Viscosity of a dilute electrolyte from one basis function: solution key

Problem

A symmetric salt is sheared in a solvent. (a) Set up the equation for the ion atmosphere. (b) Solve it with a single basis function for the distortion. (c) Find the added viscosity. (d) Compare with the general result obtained from all Fourier modes. (e) Evaluate the Jones–Dole coefficient A for a model of KBr in methanol.

Premises

SI units are used. Point ions of charge ±q, each species at number density n = N_A c for molar concentration c, move in a continuum of permittivity ε and viscosity η₀ at temperature T. Both species have diffusion coefficient D and friction ζ = k_BT/D. They are carried by the imposed flow v = (γ̇y, 0, 0) and have no hydrodynamic interaction. Define

κ² = 2nq²/(εk_BT),  ℓ = q²/(4πεk_BT).

Each ion of a pair feels the mean field of its partner and the partner's atmosphere. Correlations are linearised (Debye–Hückel theory, κℓ ≪ 1), and the steady state is taken to first order in γ̇ (γ̇ ≪ Dκ²). The stress sign is fixed by σ_xy = ηγ̇.

(a) Equation for the atmosphere

With equal frictions, like ions have the pair distribution 1 + h and unlike ions 1 − h. The mean charge density around a cation is therefore ρ = 2nqh, and the potential ψ of cation plus atmosphere obeys

−ε∇²ψ = qδ(r) + ρ.

The linearised flux of like pairs in their separation r = (x, y, z) is

J = (1 + h)v − 2D∇h − (2q/ζ)∇ψ,

where the factors 2 arise because both ions move. Set ∇·J = 0, use ∇·v = 0, multiply by 2nq and eliminate ψ:

γ̇y ∂ρ/∂x = 2D[∇²ρ − κ²ρ − qκ²δ(r)].  (1)

At rest the decaying solution is

ρ₀ = −qκ² exp(−κr)/(4πr),

which carries the total charge −q.

(b) One basis function

To first order, the left side of (1) is γ̇xy ρ₀′/r, with the prime denoting d/dr. Its angular form suggests a model with one unknown amplitude a:

ρ = ρ₀(1 + a xy).

Since ∇²(xy) = 0, r·∇(xy) = 2xy and xy δ(r) = 0,

(∇² − κ²)(xy ρ₀) = 4xy ρ₀′/r.

Both sides of (1) are thus multiples of the same function, and γ̇ = 8Da, or

a = γ̇/(8D).  (2)

No residual remains at first order. The solution is also unique: the difference f of two decaying solutions obeys (∇² − κ²)f = 0, so ∫(|∇f|² + κ²f²) d³r = 0 and f = 0.

For γ̇ > 0 the atmosphere gains countercharge along the stretching axis x = y and loses it along the compression axis x = −y. Its total charge is unchanged, because xy averages to zero over directions.

The gain on the stretching axis equals the loss on the compression axis at every distance, as the plot of the added countercharge density ρ₀ − ρ in the plane z = 0 shows. In units of qκa the two curves are ±κr exp(−κr)/(8π), whatever the concentration and shear rate within the premises. Both vanish at the cation, are largest in magnitude at the screening length r = 1/κ and decay beyond it.

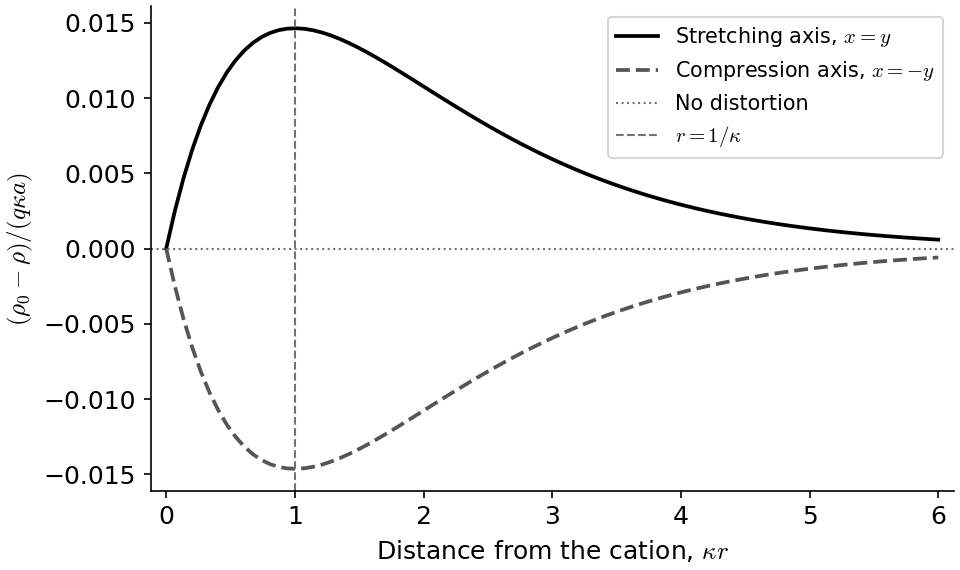

(c) Stress and viscosity

The ions add to the solvent stress η₀γ̇ the virial of their Coulomb forces. A cation exerts the force qρ r d³r/(4πεr³) on an element of its atmosphere, and an anion gives the same virial. With 2n centres per volume and a factor 1/2 against double counting,

Δσ_xy = −[nq/(4πε)] ∫ ρ xy/r³ d³r.  (3)

The spherical part ρ₀ drops out. The distortion requires the integrals

∫ (x²y²/r⁴) dΩ = 4π/15,  ∫₀^∞ r² exp(−κr) dr = 2/κ³.

Using nq²/ε = κ²k_BT/2,

Δσ_xy = [κ⁴k_BT a/(32π²)](4π/15)(2/κ³) = κk_BT a/(60π).

Inserting (2) and dividing by γ̇ gives

η − η₀ = κζ/(480π).  (4)

(d) Comparison with all modes

Now assume no shape for the distortion. With ρ̃(k) = ∫ρ exp(−ik·r) d³r, equation (1) becomes

γ̇k_x ∂ρ̃/∂k_y = 2D[(k² + κ²)ρ̃ + qκ²].

At rest ρ̃₀ = −qκ²/(k² + κ²), and the first-order change is

δρ̃ = γ̇qκ² k_x k_y/[D(k² + κ²)³].

The transform of r is −8π/k⁴ for k ≠ 0, and xy/r³ = −∂²r/∂x∂y, so xy/r³ has the transform −8πk_x k_y/k⁴. Parseval's theorem turns (3) into

η − η₀ = ζκ⁴ ∫ (k_x²k_y²/k⁴)(k² + κ²)⁻³ d³k/(2π)³.

No mode contributes negatively. The angular integral is again 4π/15, and ∫₀^∞ k²(k² + κ²)⁻³ dk = π/(16κ³). Hence

η − η₀ = ζκ⁴ (4π/15)[π/(16κ³)]/(8π³) = κζ/(480π).

This is Falkenhagen's limiting law for equal frictions. It coincides with (4) because δρ̃ is the transform of the single term a xy ρ₀.

(e) Jones–Dole coefficient and numbers

Since κ is proportional to √c, comparison of (4) with η/η₀ = 1 + A√c + Bc gives

A = [ζ/(480πη₀)] √[2N_A q²/(εk_BT)] > 0.

The premises yield no term linear in c and leave B undetermined.

Represent KBr in methanol by a model salt with q equal to the elementary charge and the assumed parameters ε/ε₀ = 33, η₀ = 5.5 × 10⁻⁴ Pa s and D = 1.5 × 10⁻⁹ m²/s for both ions. The results below are the model's. Take T = 298 K, c = 0.1 mol/m³ and γ̇ = 10⁴ s⁻¹.

Screening length: 1/κ = 19.7 nm
Friction: ζ = 2.74 × 10⁻¹² kg/s
Distortion amplitude at r = 1/κ on the stretching axis: a/(2κ²) = 1.62 × 10⁻⁴
Added stress: Δσ_xy = 9.22 × 10⁻⁴ Pa
Added viscosity: η − η₀ = 9.22 × 10⁻⁸ Pa s
Relative increase: (η − η₀)/η₀ = 1.68 × 10⁻⁴

The two expansion parameters, κℓ = 0.086 and γ̇/(Dκ²) = 0.0026, are both below 1/10. Dividing the relative increase by √c, with c in mol/L, gives

A = 0.0168 (L/mol)^(1/2).